ACCEPTANCE RULE OF NON-EQUILIBRIUM CANDIDATE MONTE CARLO

Non-equilibrium candidate Monte Carlo (NCMC) builds a trial state by driving the system through a finite sequence of steps, then accepts or rejects the sequence as a whole. The acceptance probability must leave the canonical distribution stationary.

1. Premises

Conventions. A state is x = (q, p), coordinates and momenta. A star reverses the momenta: x* = (q, −p). This flip preserves phase-space volume and is its own inverse. β = 1/(kB T). Work and heat are positive when they raise the energy of the system.

P1. Target. The density to be sampled is

f(x) = exp[−βH(x)]/Z, with H(x*) = H(x).   (1)

P2. Protocol. A protocol Λ is a fixed list of n steps with Hamiltonians H₀, H₁, …, Hₙ, all even in p, and H₀ = Hₙ = H. It generates a path X = (x₀, x₁, …, xₙ). Step k is of one of two types.

Drive step: xₖ = Gₖ(xₖ₋₁), while the Hamiltonian changes from Hₖ₋₁ to Hₖ. The map Gₖ is invertible and preserves volume. The map may be the identity, and the Hamiltonian may stay the same.

Relaxation step: Hₖ = Hₖ₋₁, and xₖ is drawn from a normalised kernel Kₖ in detailed balance, with momenta reversed in the backward transition:

exp[−βHₖ(x)] Kₖ(x→y) = exp[−βHₖ(y)] Kₖ(y*→x*).   (2)

For a system without momenta, (2) is ordinary detailed balance.

P3. Reverse protocol. Λ* runs the steps and the Hamiltonians in the opposite order. It uses the same kernels and replaces each map G by

G*(x) = [G⁻¹(x*)]*.   (3)

Thus Gₖ* takes xₖ* to xₖ₋₁*. The reversed path is X* = (xₙ*, …, x₀*). Reversing twice restores Λ and X. The change X → X* permutes variables and flips signs, so it preserves volume in path space.

P4. Choice. In state x, protocol Λ is chosen with probability P(Λ|x) from a countable set that contains the reverse of each member.

2. Work and heat

Assign the energy change of each drive step to work, and that of each relaxation step to heat:

W = Σ(drive steps) [Hₖ(xₖ) − Hₖ₋₁(xₖ₋₁)],
Q = Σ(relaxation steps) [Hₖ(xₖ) − Hₖ(xₖ₋₁)].   (4)

Added together, the sums telescope. Since H₀ = Hₙ = H,

H(xₙ) − H(x₀) = W + Q.   (5)

Each Hₖ is even in p, so every term of (4) changes sign on the reversed path:

W(Λ*, X*) = −W(Λ, X).   (6)

3. Weight of a path and of its reverse

Given x₀ and Λ, the probability density Γ(Λ, X) of the path is a product with one factor per step. Compare forward and reverse factors.

Drive step. The forward factor is δ(xₖ − Gₖ(xₖ₋₁)). By (3) and the change-of-variables rule for the delta function, the reverse factor is

δ(xₖ₋₁* − Gₖ*(xₖ*)) = δ(xₖ₋₁ − Gₖ⁻¹(xₖ)) = |det ∂Gₖ/∂x| δ(xₖ − Gₖ(xₖ₋₁)).

The determinant has modulus 1 by P2. The two factors are equal.

Relaxation step. By (2),

Kₖ(xₖ*→xₖ₋₁*) = exp{β[Hₖ(xₖ) − Hₖ(xₖ₋₁)]} Kₖ(xₖ₋₁→xₖ).

Multiply over all steps. The exponents add up to βQ:

Γ(Λ*, X*) = exp(βQ) Γ(Λ, X).   (7)

The starting points have, by (1) and (5), the weights f(xₙ*) = f(x₀) exp[−β(W + Q)]. In the product with (7) the heat cancels:

f(xₙ*) Γ(Λ*, X*) = exp(−βW) f(x₀) Γ(Λ, X).   (8)

4. Acceptance rule

In equilibrium, the joint density for starting at x₀, choosing Λ and generating X is

J(Λ, X) = f(x₀) P(Λ|x₀) Γ(Λ, X).

Let A(Λ, X) be the probability of accepting the path. Impose pathwise detailed balance: each accepted path is as probable as its accepted reverse,

J(Λ, X) A(Λ, X) = J(Λ*, X*) A(Λ*, X*).   (9)

Define the protocol choice ratio r and the total ratio R:

r = P(Λ*|xₙ*)/P(Λ|x₀),   R = r exp(−βW).

By (8), J(Λ*, X*) = R J(Λ, X). Condition (9) becomes

A(Λ, X) = R A(Λ*, X*).

Both acceptance probabilities are at most 1, so A(Λ, X) ≤ min(1, R). This bound can be attained. Reversal inverts r and, by (6), changes the sign of W, so it turns R into 1/R. And min(1, R) = R min(1, 1/R), as the cases R ≥ 1 and R < 1 show separately. The largest solution of (9) is therefore

A = min{1, [P(Λ*|xₙ*)/P(Λ|x₀)] exp(−βW)}.   (10)

If the reverse protocol cannot be chosen at xₙ*, then r = 0 and A = 0, and both sides of (9) vanish.

5. Stationarity and the momentum flip

Equation (9) pairs a move from x to y with a move from y* to x*. It remains to fix the state that the chain takes after the decision.

Let S(x→y) be the density of accepted moves: P Γ A, summed over protocols and integrated over the interior points of the path, with x₀ = x and xₙ = y. Reversal is one-to-one and preserves volume (P3), so summing and integrating (9) gives

f(x) S(x→y) = f(y*) S(y*→x*).   (11)

Let a(x) = ∫ S(x→y) dy be the total acceptance probability from x. Integrate (11) over x and use f(y*) = f(y):

∫ f(x) S(x→y) dx = f(y) a(y*).   (12)

Start from the density f and let f′ be the density after one move. It is the sum of an accepted and a rejected part.

(i) Flip on rejection: take xₙ if accepted, x₀* if rejected. Accepted moves contribute (12). Rejected moves arrive at y from y*. Hence

f′(y) = f(y) a(y*) + f(y*)[1 − a(y*)] = f(y).

(ii) Flip on acceptance: take xₙ* if accepted, x₀ if rejected. Accepted moves contribute (12) evaluated at y*. Hence

f′(y) = f(y*) a(y) + f(y)[1 − a(y)] = f(y).

Here (11) reads f(x) S(x→y*) = f(y) S(y→x*), which is ordinary detailed balance for this chain.

(iii) No flip: take xₙ if accepted, x₀ if rejected. Then

f′(y) = f(y)[1 + a(y*) − a(y)].   (13)

Stationarity fails wherever a(y*) ≠ a(y). Flipping in both cases gives (13) with y and y* exchanged, and fails likewise.

Counterexample for (iii), with sums in place of integrals. Take three sites q = 0, 1, 2 on a ring, with weights 4, 2, 1 and p = ±1. The single protocol is the map G(q, p) = (q + p mod 3, p). It has G* = G, so r = 1. Rule (10) gives a(0, +1) = 1/2 and a(0, −1) = 1/4. By (13), one move multiplies the weight of the state (0, +1) by 3/4.

The error term in (13) is odd in p and integrates to zero over the momenta. The distribution of q is thus still correct after one move. If the momenta are redrawn from their canonical distribution at fixed q after every move, f is restored and the flip may be omitted.

Result. Under P1–P4, rule (10) leaves f stationary for any number and size of steps, provided that momenta which are carried over are flipped either on acceptance or on rejection, and not on both.

6. What W contains

(a) Propagation by kernels in detailed balance. Let the drive steps be the imposed perturbations, that is, parameter changes and displacements, and let all propagation obey (2). Then W is the protocol work Wprot, the sum of the energy jumps at the perturbations:

A = min[1, r exp(−βWprot)].   (14)

The energy exchanged during propagation is heat and does not enter.

One such kernel acts on a variable u that appears in the Hamiltonian through a separate term κu²/2:

u′ = ρu + √[(1 − ρ²)/(βκ)] ξ,   0 ≤ ρ < 1,   (15)

where ξ is a fresh standard normal number. The Boltzmann factor of u times the Gaussian density of u′ is proportional to

exp{−βκ(u² + u′² − 2ρuu′)/[2(1 − ρ²)]}.

This is unchanged when u and u′ are exchanged, and when both change sign. So (2) holds whether u is a coordinate or a momentum.

(b) Reversible symplectic propagation. A symplectic map preserves volume, and reversible means G* = G. Such an integrator step is a drive step in the sense of P2, and the reverse protocol uses the same integrator.

Example: velocity Verlet for H = p²/(2m) + V(q), with time step h. It is the composition B D B of the shears

B: p → p − (h/2) V′(q),   D: q → q + hp/m.

Each shear has determinant 1. Each is inverted by h → −h, and flipping p before and after it has the same effect, so B* = B and D* = D. By (3), starring a composition reverses the order of its factors. The symmetric product B D B is therefore reversible.

The step need not conserve H. For V = mω²q²/2, substitution of the three shears gives an energy change mω⁴h²(q′² − q²)/8, where q′ is the new position. By (4), such changes count as work. Their sum is the shadow work Wshad.

With no relaxation steps Q = 0, and (5) gives W = Wprot + Wshad = H(xₙ) − H(x₀). Hence

A = min{1, r exp(−β[H(xₙ) − H(x₀)])}.   (16)

The full energy change replaces the protocol work.

(c) Mixed propagation. If Verlet steps alternate with the thermostat (15) applied to the momenta (κ = 1/m), rule (10) holds with W = Wprot + Wshad. The energy changes in the thermostat steps make up Q and are left out.

7. Illustration: torsion flip of butane in the liquid

Model. Let φ be the torsion angle about the central C–C bond, measured from trans. Represent the surrounding liquid by one real variable s, the angular mismatch between the molecule and its solvent cage. Assume

H = U(φ) + κs²/2.

Integrating out s leaves a density of φ proportional to exp[−βU(φ)], so U is the potential of mean force. The model has no momenta, and the flip is the identity. The trans sector is |φ| < π/3. The two gauche sectors are π/3 < ±φ < π.

Protocol. Turn the torsion by ±2π/3 in N equal rotations ε = ±2π/(3N). The cage does not follow during a rotation, so the drive step is (φ, s) → (φ + ε, s + ε), with determinant 1. Between successive rotations, relax s at fixed φ by (15) with ρ = exp(−Δt/τ). Here Δt is the time per relaxation step and τ is the cage relaxation time. The sequence is symmetric, so Λ* is the same protocol with −ε. Rule (14) applies.

Choice. From trans, choose either sense with probability 1/2. From gauche, choose the rotation back to trans with probability 1. Then r = 2 for trans → gauche and r = 1/2 for gauche → trans.

Work. Let sⱼ be the mismatch just before rotation j. That rotation changes the cage energy by κ[(sⱼ + ε)² − sⱼ²]/2. The changes of U add up to the difference ΔU between the end points. So

W = ΔU + Wcage,   Wcage = κε Σⱼ sⱼ + Nκε²/2,   j = 1, …, N.

In equilibrium s₁ is Gaussian with mean 0 and variance 1/(βκ). By (15), sⱼ₊₁ is ρ(sⱼ + ε) plus independent Gaussian noise. The noise restores the variance to 1/(βκ) at each step, and iteration gives

⟨sⱼ⟩ = ε(ρ + ρ² + … + ρ^(j−1)),   cov(sⱼ, sₗ) = ρ^|j−l|/(βκ).

Summing the geometric series, define

C = Σⱼ Σₗ ρ^|j−l| = N(1 + ρ)/(1 − ρ) − 2ρ(1 − ρ^N)/(1 − ρ)².

The diagonal terms contribute N and the others 2Σⱼ⟨sⱼ⟩/ε. Thus ⟨Wcage⟩ = κε²C/2, and the covariances give var(Wcage) = κε²C/β. Being linear in Gaussian variables, βWcage is Gaussian, with mean μ and variance 2μ, where

μ = βκε²C/2.   (17)

Mean acceptance. Fix the starting angle. Put b = βΔU − ln r and z = b + βWcage, so that A = min[1, exp(−z)]. The density of z is

g(z) = exp[−(z − b − μ)²/(4μ)]/√(4πμ).

Completing the square,

exp(−z) g(z) = exp(−b) exp[−(z − b + μ)²/(4μ)]/√(4πμ).

Integrate g over z < 0 and exp(−z) g over z > 0. With erfc the complementary error function,

⟨A⟩ = ½ erfc[(μ + b)/(2√μ)] + ½ exp(−b) erfc[(μ − b)/(2√μ)].   (18)

The return move has the same μ and the opposite b. Inserting −b in (18) shows that

⟨A⟩(t→g) = exp(−b) ⟨A⟩(g→t),   (19)

where t stands for trans and g for gauche.

Numbers. Take T = 300 K and the flip between φ = 0 and φ = 2π/3. Assume the model parameters ΔU = 3 kJ/mol, κ = 40 kJ/mol per rad², τ = 1 ps and Δt = 0.2 ps. Energies are quoted per mole, and the results are those of the model. Then ρ = 0.819, βΔU = 1.20, and b = 0.510 for t→g. Equations (17) and (18) give:

N;   μ;   ⟨A⟩(t→g);   ⟨A⟩(g→t);   ⟨A⟩(t→g)/N
1;   35.2;   2.13 × 10⁻⁵;   3.54 × 10⁻⁵;   2.13 × 10⁻⁵
10;   20.1;   0.00117;   0.00194;   1.17 × 10⁻⁴
100;   3.35;   0.150;   0.249;   0.00150
1000;   0.351;   0.498;   0.828;   4.98 × 10⁻⁴

The row N = 1 is the instantaneous Metropolis move against a frozen cage. As N → ∞, C grows linearly while ε² falls as 1/N². Hence μ → 0, and ⟨A⟩(t→g) tends to min[1, exp(−b)] = 0.601.

Count the cost of a move as N. Of the four protocols, N = 100 then gives the most accepted flips per unit cost, 70 times as many as the instantaneous move.

The mean acceptance (18) is plotted against $N$ for both directions of the flip, with $\rho$ = 0.819 and, for t→g, $b$ = 0.510 held fixed. On the logarithmic scale the two curves keep the constant separation required by (19) as they rise from the frozen-cage values towards 0.601 for t→g and 1 for g→t. Because the acceptance saturates while the cost keeps growing, the third curve, $\langle A\rangle$(t→g)/$N$, passes through a broad maximum near $N$ = 100.

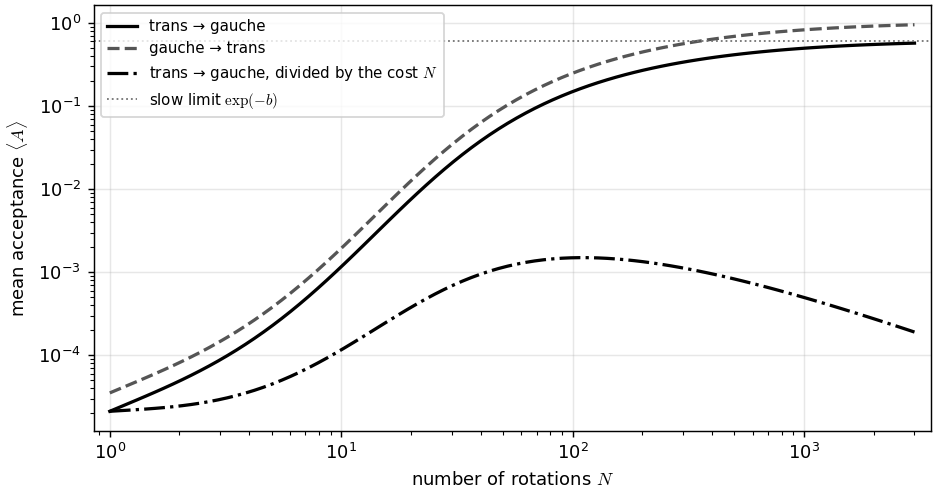

Balance of the two fluxes, including the choice probabilities 1/2 and 1, fixes the ratio of the density at φ = 2π/3 to that at φ = 0. By (19) it is, for every N,

½ ⟨A⟩(t→g)/⟨A⟩(g→t) = exp(−βΔU) = 0.300,

the Boltzmann ratio. Dropping r from (14) would give the rule that belongs to a potential raised by kB T ln 2 in the gauche sectors, and this ratio would be halved to 0.150.